# Purifying a wafer through a finite chlorine surface rate

## Problem

A model silicon wafer of thickness $W$ = 0.03 cm (300 µm) contains dissolved Fe at a uniform concentration $C_0$ = 10¹³ cm⁻³. It is held at 1100 °C in an HCl–H₂ mixture that removes Fe at both faces.

The data of the model are:

- The diffusivity of Fe is $D = D_0\exp(-E_a/k_BT)$, with assumed values $D_0$ = 10⁻³ cm²/s and $E_a$ = 0.65 eV.
- Each face removes Fe at the rate $J = vC$, where $J$ is the outward flux and $C$ is the concentration just inside the face. The assumed surface rate is $v$ = 2 × 10⁻⁴ cm/s.
- All Fe is mobile, the gas supplies none, the thickness stays constant, and diffusion runs along the wafer normal alone. $D$ and $v$ do not depend on $C$.

Find:

1. the slowest decay time $\tau$;
2. its limits for a slow surface and for slow diffusion, and a bracket for $\tau$ that needs no root finding;
3. the time at which the mean Fe concentration has fallen to $C_f$ = 10¹⁰ cm⁻³;
4. whether doubling $v$ or doubling $D$ shortens $\tau$ more.

## Solution

### 1. The slowest decay time

Put $x=0$ at mid-thickness, so that the faces lie at $x=\pm W/2$. Diffusion and surface removal require

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad -D\frac{\partial C}{\partial x}=vC\ \text{ at } x=\frac W2 ,$$

with the mirror-image condition at $x=-W/2$. The uniform start is symmetric, so the solution is a sum of symmetric modes

$$C\propto\cos\!\left(\frac{2qx}{W}\right)e^{-t/\tau},\qquad \tau=\frac{W^2}{4Dq^2}.$$

The expression for $\tau$ follows from inserting the mode into the diffusion equation. The condition at the face gives $(2Dq/W)\sin q=v\cos q$, or

$$q\tan q=B,\qquad B=\frac{vW}{2D}.$$

On $0<q<\pi/2$ the left side rises continuously from zero to infinity, so there is one root in this interval. It is the smallest positive root and gives the slowest symmetric mode. Antisymmetric modes, $\sin(2qx/W)$, obey $q\cot q=-B$. This has no root for $0<q\le\pi/2$, where $q\cot q\ge 0$, so these modes decay faster.

Now the numbers. The temperature is $T$ = 1373.15 K, which gives

$D$ = (10⁻³ cm²/s) exp[−(0.65 eV)/(0.1183 eV)] = 4.11 × 10⁻⁶ cm²/s.

The dimensionless surface rate is

$B$ = (2 × 10⁻⁴ cm/s)(0.03 cm) / (2 × 4.11 × 10⁻⁶ cm²/s) = 0.729.

The root of $q\tan q=B$ is $q$ = 0.7628, and therefore

$\tau$ = (0.03 cm)² / (4 × 4.11 × 10⁻⁶ cm²/s × 0.5819) = **94.0 s**.

### 2. Limits and a bracket

Eliminating $D$ or $v$ from the result gives two equivalent forms:

$$\tau=\frac{W}{2v}\,\frac{\tan q}{q}=\frac{W^2}{\pi^2D}\left(\frac{\pi}{2q}\right)^2 .$$

**Surface limit.** For $B\to0$, $q\to0$ and $\tan q/q\to1$. Hence $\tau$ tends to $W/(2v)$, here 75 s.

**Diffusion limit.** For $B\to\infty$, $q\to\pi/2$. Hence $\tau$ tends to $W^2/(\pi^2D)$, here 22.2 s.

For a bracket at any $B$, write $1/q^2$ as

$$\frac1{q^2}=\frac1B+f(q),\qquad f(q)=\frac{1-q\cot q}{q^2}=\sum_{n=1}^{\infty}\frac{2}{n^2\pi^2-q^2}.$$

The sum is the partial-fraction expansion of the cotangent. Each of its terms grows with $q$ on $0<q<\pi/2$, so $f$ rises from $1/3$ at $q\to0$ to $4/\pi^2$ at $q\to\pi/2$. Multiplication by $W^2/(4D)$ gives

$$\frac{W}{2v}+\frac{W^2}{12D}<\tau<\frac{W}{2v}+\frac{W^2}{\pi^2D}.$$

For this wafer the bracket runs from 93.2 s to 97.2 s, and the value from part 1 lies inside it. The surface term $W/(2v)$ is the larger of the two terms in each bound.

How does $\tau$ pass from one limit to the other as the surface rate changes? The plot shows $\tau$ and its two limits against $v$, with $W$ = 0.03 cm and $D$ = 4.11 × 10⁻⁶ cm²/s held fixed. The full result follows $W/(2v)$ at small $v$ and levels off towards $W^2/(\pi^2D)$ at large $v$, while this wafer lies in the transition between them, where $\tau$ is visibly above both limits.

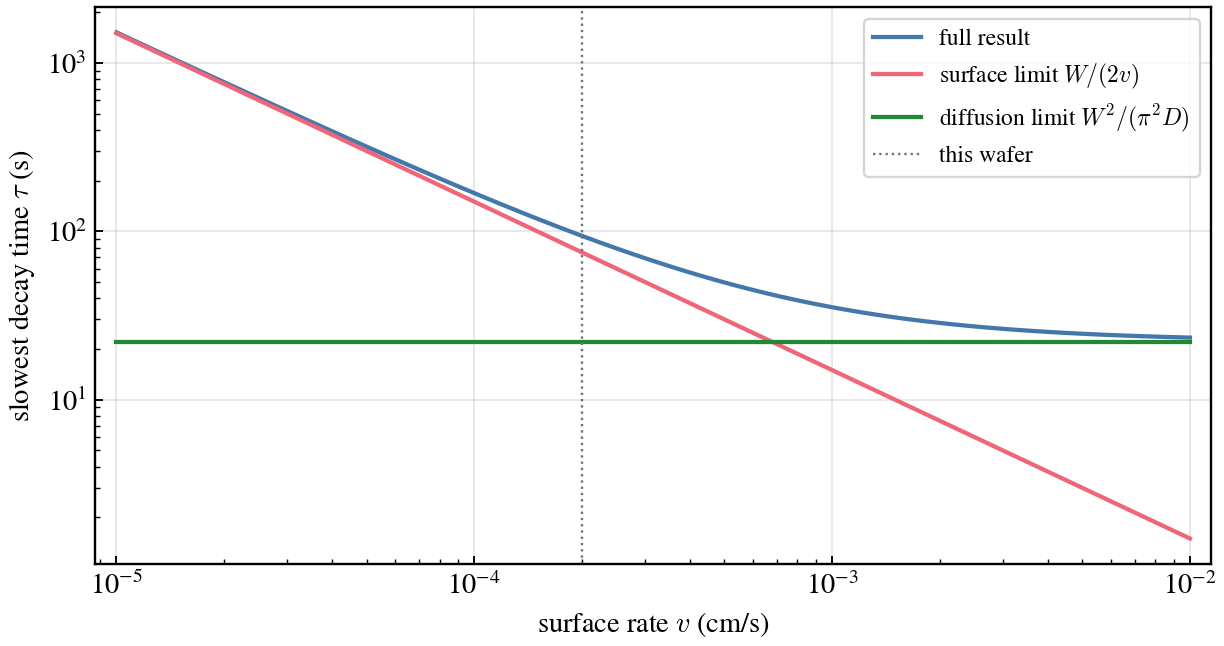

### 3. Time to reach the target

Let $q_n$ be the successive positive roots of $q\tan q=B$, with $q_1=q$. Their cosine modes satisfy the same boundary conditions and are therefore orthogonal. Write $\phi_n=\cos(2q_nx/W)$ and let angle brackets denote the mean over the thickness. Projecting the uniform start onto the modes, then averaging, gives

$$\frac{\langle C\rangle}{C_0}=\sum_n w_n e^{-t/\tau_n},\qquad w_n=\frac{\langle\phi_n\rangle^2}{\langle\phi_n^2\rangle}.$$

The two averages are

$$\langle\phi_n\rangle=\frac{\sin q_n}{q_n},\qquad \langle\phi_n^2\rangle=\frac12+\frac{\sin q_n\cos q_n}{2q_n}.$$

With $\tan q_n=B/q_n$ they combine to

$$w_n=\frac{2B^2}{q_n^2\,(q_n^2+B^2+B)} .$$

The first weight is $w_1$ = 0.9916. Keeping the first mode and setting $\langle C\rangle=C_f$ gives

$$t_f=\tau\ln\frac{w_1C_0}{C_f}.$$

Numerically,

$t_f$ = (94.0 s) ln[0.9916 × (10¹³ cm⁻³)/(10¹⁰ cm⁻³)] = **648 s**, or 10.8 min.

The omitted modes can be bounded. All weights are positive, and at $t=0$ they add up to 1. The second root lies above $\pi$, so the omitted part of $\langle C\rangle$ is smaller than

$$C_0(1-w_1)\exp\!\left(-\frac{4\pi^2Dt_f}{W^2}\right).$$

With the data above, this bound is less than a millionth of $C_f$. The first mode therefore suffices for $t_f$.

### 4. Surface rate or diffusivity?

Solve $q\tan q=B$ again with one parameter doubled and the other unchanged:

| Case | $B$ | $q$ | $\tau$ (s) |
|---|---:|---:|---:|
| Original data | 0.729 | 0.763 | 94.0 |
| $v$ doubled | 1.46 | 0.979 | 57.0 |
| $D$ doubled | 0.365 | 0.569 | 84.3 |

Doubling $v$ shortens $\tau$ more than doubling $D$. The gain from the surface has a floor: at fixed $D$ and $W$, $\tau$ stays above $W^2/(\pi^2D)$ for every finite $v$. Raising $v$ alone can thus shorten the original $\tau$ by a factor of less than 4.24.

## Result

For first-order removal at both faces,

$$\boxed{\tau=\frac{W^2}{4Dq^2},\qquad q\tan q=\frac{vW}{2D},\qquad 0<q<\frac{\pi}{2}}$$

With the assumed $D_0$, $E_a$ and $v$, the model wafer has $\tau$ = 94.0 s and reaches the target mean concentration after 648 s.